# XMCD sum rules at the L2,3 edges: limits and scales

## Premises and the two rules

I take electric-dipole transitions from a full 2p shell into a 3d shell with $n_h$ holes, one radial integral for both edges, and final states of definite core-hole $j$: 3/2 at L3, 1/2 at L2. Angular momenta are in units of $\hbar$. The beam runs along $z$, the direction of the majority spin. I project moments on $-z$, so $m_{\rm orb}=\mu_B\langle L_z\rangle$ and $m_{\rm spin}=2\mu_B\langle S_z\rangle$.

The spectra $\mu_\pm$ are the 2p→3d absorption for $\Delta m=\pm1$, divided by photon energy. Integrating $\mu_+-\mu_-$ over L3 gives $p$, and over both edges $q$. Integrating $\mu_++\mu_-$ over both edges gives $r$.

Closure over final states turns each intensity into $Cn_h\langle W\rangle_h$. Here $C$ is a common constant, and the hole average of a one-electron operator $W$ is defined by $n_h\langle W\rangle_h={\rm Tr}\,W-\langle\sum_iW_i\rangle$, summed over the 3d electrons. For edge $j$, $W=D_\pm P_jD_\pm^\dagger$, where $D_\pm$ has the Clebsch–Gordan elements $\langle1,m\mp1;1,\pm1|2,m\rangle$, equal to $1,1/\sqrt2,1/\sqrt6$ for $\pm m=2,1,0$. With core orbital momentum $\mathbf l_c$, the projectors are $P_{3/2}=\frac23(1+\mathbf l_c\cdot\mathbf s)$ and $P_{1/2}=1-P_{3/2}$. Thus $K=P_{3/2}-2P_{1/2}=2\,\mathbf l_c\cdot\mathbf s$ selects the combination $3p-2q$. Multiplying the matrices gives

$$D_+D_+^\dagger-D_-D_-^\dagger=\tfrac12l_z,\qquad D_+D_+^\dagger+D_-D_-^\dagger=\tfrac23+\tfrac16(l_z^2-2),$$

$$D_+KD_+^\dagger-D_-KD_-^\dagger=\tfrac23s_z+\tfrac73t_z.$$

The magnetic dipole operator is $\mathbf t=\mathbf s-3\hat{\mathbf e}(\hat{\mathbf e}\cdot\mathbf s)$, with $\hat{\mathbf e}$ the electron's direction and $\mathbf T=\sum_i\mathbf t_i$. The Wigner–Eckart theorem, normalised by $\langle\hat e_z^2\rangle=1/7$ for $m=2$, gives $t_z=\sum_\beta Q_{z\beta}s_\beta$ with $Q_{\alpha\beta}=\frac17\{l_\alpha,l_\beta\}-\frac47\delta_{\alpha\beta}$.

Since $l_z$, $s_z$ and $t_z$ are traceless, $q=-C\langle L_z\rangle/2$ and $3p-2q=-C(2\langle S_z\rangle+7\langle T_z\rangle)/3$. Also $r=\frac23Cn_h(1+\delta)$. Eliminating $C$, I obtain the sum-rule readings, marked by tildes:

$$\tilde m_{\rm orb}\equiv-\frac{4q}{3r}n_h\mu_B=\frac{m_{\rm orb}}{1+\delta},\qquad \tilde m_{\rm spin}\equiv-\frac{6p-4q}{r}n_h\mu_B=m_{\rm spin}\frac{1+\tau}{1+\delta},$$

$$\delta=\tfrac14\langle l_z^2-2\rangle_h,\qquad \tau=\frac{7\langle T_z\rangle}{2\langle S_z\rangle}.$$

For $\delta=0$ the readings are $m_{\rm orb}$ and $m_{\rm spin}(1+\tau)$. A rank-2 tensor contains no cubic invariant, so a collinear magnet with cubic spin densities and no spin–orbit coupling has $\delta=\tau=0$.

## Dimensional analysis

The three integrals share one dimension and the factor $C$. They supply two pure numbers, $p/r$ and $q/r$, which fix the readings per hole. With $\rho=m_{\rm orb}/m_{\rm spin}$, the quotient

$$\frac{2q}{9p-6q}=\frac{\rho}{1+\tau}$$

is free of both $n_h$ and $\delta$.

To follow $\rho$, $\tau$ and $\delta$ I need a state. My model has 3d spin–orbit constant $\xi>0$, exchange splitting $J>0$ and no crystal field. Each eigenstate of $\xi\,\mathbf l\cdot\mathbf s-Js_z$, of energy $\varepsilon$, broadens into a band of common shape, whose density above the Fermi level falls as $e^{-(E-\varepsilon)/w}$. Its empty weight is then proportional to $e^{\varepsilon/w}$, provided no hole occupation exceeds one. Hence

$$\langle W\rangle_h=\frac{{\rm Tr}\,We^H}{{\rm Tr}\,e^H},\qquad H=a\,\mathbf l\cdot\mathbf s-2bs_z,\qquad a=\frac\xi w,\quad b=\frac J{2w}.$$

Three energies reduce to two parameters. $H$ conserves $m_j$, with eigenvalues $a\mp b$ for $m_j=\pm5/2$ and $-a/4\pm\sqrt{b^2-abm_j+25a^2/16}$ otherwise.

## Weak spin–orbit coupling

I expand $e^H$ to second order in $a$ by the Dyson series. The orbital traces of $Q_{\alpha\beta}$ and $Q_{\alpha\beta}l_\gamma$ vanish, so $\tau$ and $\delta$ have no first-order term. The traces I need, up to rotations and reordering, are

$${\rm tr}\,l_z^2=10,\quad {\rm tr}\,l_zl_xl_y=5i,\quad {\rm tr}\,Q_{zz}l_z^2=4,\quad {\rm tr}\,Q_{zz}l_x^2=-2,\quad {\rm tr}\,Q_{zx}l_zl_x=3.$$

The spin-flip terms bring the integrals

$$\int_0^1u\cosh[b(2u-1)]\,du=\frac{\sinh b}{2b},\qquad\int_0^1u\sinh[b(2u-1)]\,du=\frac\lambda2\sinh b,$$

where $\lambda=\coth b/b-1/b^2$. At lowest order ${\rm Tr}\,e^H=10\cosh b$ and ${\rm Tr}\,s_ze^H=-5\sinh b$, so $m_{\rm spin}=n_h\mu_B\tanh b$, up to terms of order $a^2$. Collecting the other averages, with remainders of order $a^3$, I find

$$\rho=a-\frac\lambda4a^2,\qquad\tau=\frac{7a^2}{20}(1+2\lambda),\qquad\delta=\frac{7a^2}{80}\left(1-\frac{\tanh b}b\right).$$

The orbital moment is linear in $a$, while the relative errors of both readings are quadratic. Expanding the coefficients gives the exchange regimes, with each crossover placed where the leading asymptotes meet:

| Quantity | $b\ll1$ | $b\gg1$ | Crossover |
|---|---|---|---|
| $m_{\rm spin}/n_h\mu_B$ | $b-b^3/3$ | $1-2e^{-2b}$ | $b=1$ |
| $\lambda$ | $1/3-b^2/45$ | $1/b-1/b^2$ | $b=3$ |
| $\delta/a^2$ | $\frac7{240}b^2(1-2b^2/5)$ | $\frac7{80}(1-1/b)$ | $b=\sqrt3$ |

Thus $\tau/a^2$ passes from $7/12$ to $7/20$. It approaches the latter as $1/b$, whereas the lowest-order spin moment, $n_h\mu_B\tanh b$, saturates exponentially.

## Strong spin–orbit coupling

For $a\to\infty$ at fixed $b$, the holes occupy the 3d level $j=5/2$, which lies $5a/2$ above $j=3/2$ in $H$. Their weights are proportional to $e^{-2bm_j/5}$; a bar denotes this average. The projection theorem gives

$$l_z=\tfrac45j_z,\qquad s_z=\tfrac15j_z,\qquad t_z=\tfrac4{35}j_z,$$

so $\rho\to2$ and $\tau\to2$, whatever the weights.

The leading correction comes from exchange mixing of the two levels. Between them $s_z$ has the squared element $(25/4-m_j^2)/25$, and the elements of $l_z$ and $t_z$ are $-1$ and $-1/2$ times that of $s_z$. At fixed weights, first-order perturbation theory shifts the hole averages of $s_z,l_z,t_z$ by $-\eta,\eta,\eta/2$, with $\eta=8b\,(25/4-\overline{m_j^2})/(125a)$. The weights also change at order $1/a$, but this drops out of $\rho$ and $\tau$, whose limits hold for any weights. Therefore, to order $1/a$,

$$\rho=2-\tfrac45\kappa,\qquad\tau=2-\tfrac65\kappa,\qquad\kappa=\frac ba\,\frac{25/4-\overline{m_j^2}}{|\overline{m_j}|}.$$

For small $b$, $\kappa\to20/(7a)$; for large $b$, $\kappa\simeq(8b/5a)e^{-2b/5}$.

Using $l_z=j_z-s_z$, I find $\delta\to\frac3{20}\overline{m_j^2}-\frac7{16}$, which runs from 0 to $1/2$ as $b$ grows. The spin reading thus tends to three times the true moment at small $b$, and twice it at large $b$.

The weak-coupling asymptotes reach the strong-coupling plateaus at $a=2$ for $\rho$ and at $a_\tau=\sqrt{40/[7(1+2\lambda)]}$ for $\tau$.

## Overlap of the edges

I model the edges as Lorentzians of half-width $\Gamma$, separated by $\Delta$. I divide the energy axis at their midpoint and integrate each side to infinity. This introduces a third parameter, $\gamma=2\Gamma/\Delta$, and each edge loses to the other the fraction

$$f=\int_1^\infty\frac{\gamma\,dx}{\pi(x^2+\gamma^2)}=\frac{\arctan\gamma}\pi.$$

The totals $q$ and $r$, and hence the orbital reading, are unchanged. But $p$ becomes $p+f(q-2p)$, so

$$\tilde m_{\rm spin}'=(1-2f)\,\tilde m_{\rm spin}-\tfrac32f\,\tilde m_{\rm orb}.$$

For small $\gamma$, $f\simeq(\gamma-\gamma^3/3)/\pi$, and the error is linear in the width. For large $\gamma$, $f\simeq1/2-1/(\pi\gamma)$, and the reading tends to $-\frac34\tilde m_{\rm orb}$, with no spin information left. The leading asymptotes of $f$, $\gamma/\pi$ and $1/2$, meet at the crossover $\gamma=\pi/2$.

## Numbers for a model of fcc Ni

I use the compiled spin moment of fcc Ni, 0.57 $\mu_B$ per atom (Ekholm 2018). I assume $\xi$ = 0.08 eV, $J$ = 0.6 eV, $w$ = 0.8 eV, $\Gamma$ = 0.3 eV and $\Delta$ = 17 eV, so the following results belong to the model.

These give $a$ = 0.100, $b$ = 0.375 and $\gamma$ = 0.0353, each below its crossovers; $a_\tau$ is 1.86. Matching the spin moment with the full $e^H$ requires $n_h$ = 1.60. The largest hole occupation is 0.24, below one as required. The orbital moment is 0.0564 $\mu_B$, and the spectra have $p/r$ = −0.0776 and $q/r$ = −0.0265.

Varying $a$ at this $b$, again with the full $e^H$:

| $a$ | $\rho$ | $\tau$ | $\delta$ | $\tilde m_{\rm spin}/m_{\rm spin}$ |
|---|---|---|---|---|
| 0.100 | 0.0990 | 0.00565 | 3.82 × 10⁻⁵ | 1.006 |
| 2 | 1.22 | 0.837 | 0.00485 | 1.828 |
| 20 | 1.89 | 1.84 | 0.00958 | 2.810 |

For the first row the weak-coupling formula gives $\tau$ = 0.00581; for the last, the strong-coupling formula gives 1.83. The spin reading is too high by one tenth at $a$ = 0.451, before either crossover in $a$.

How does weak spin–orbit coupling pass into strong? The plot shows $\rho$, $\tau$ and $\delta$ from the full $e^H$ against $a$ at $b$ = 0.375, with the leading asymptotes of $\rho$ and $\tau$, which rise as $a$ and $a^2$ and meet the common plateau of 2 at $a=2$ and $a_\tau$ = 1.86. The full curves round off these corners and approach the plateau slowly from below, while $\delta$ stays far below $\tau$, so the error of the spin reading, without edge overlap, comes almost entirely from $\langle T_z\rangle$.

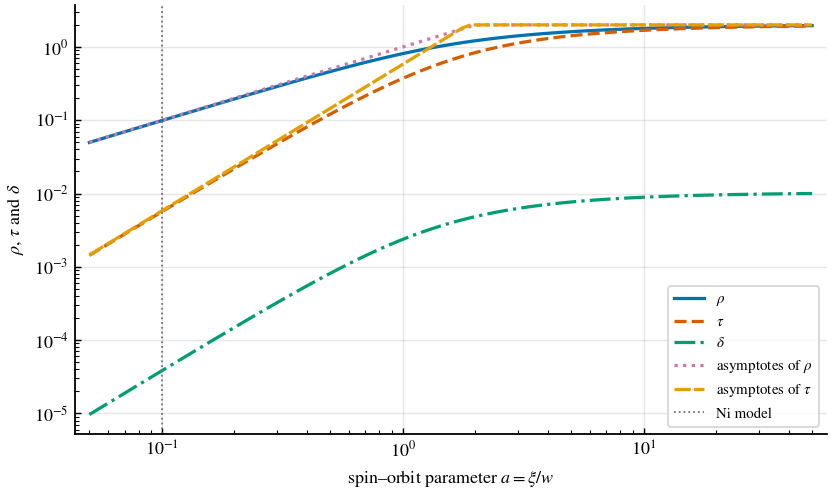

At the assumed parameters, $\tau$ and $\delta$ together raise the spin reading by 0.56 per cent. Edge overlap lowers it by 2.4 per cent and is the larger error. With the other parameters fixed, the two cancel at $\Gamma$ = 0.069 eV.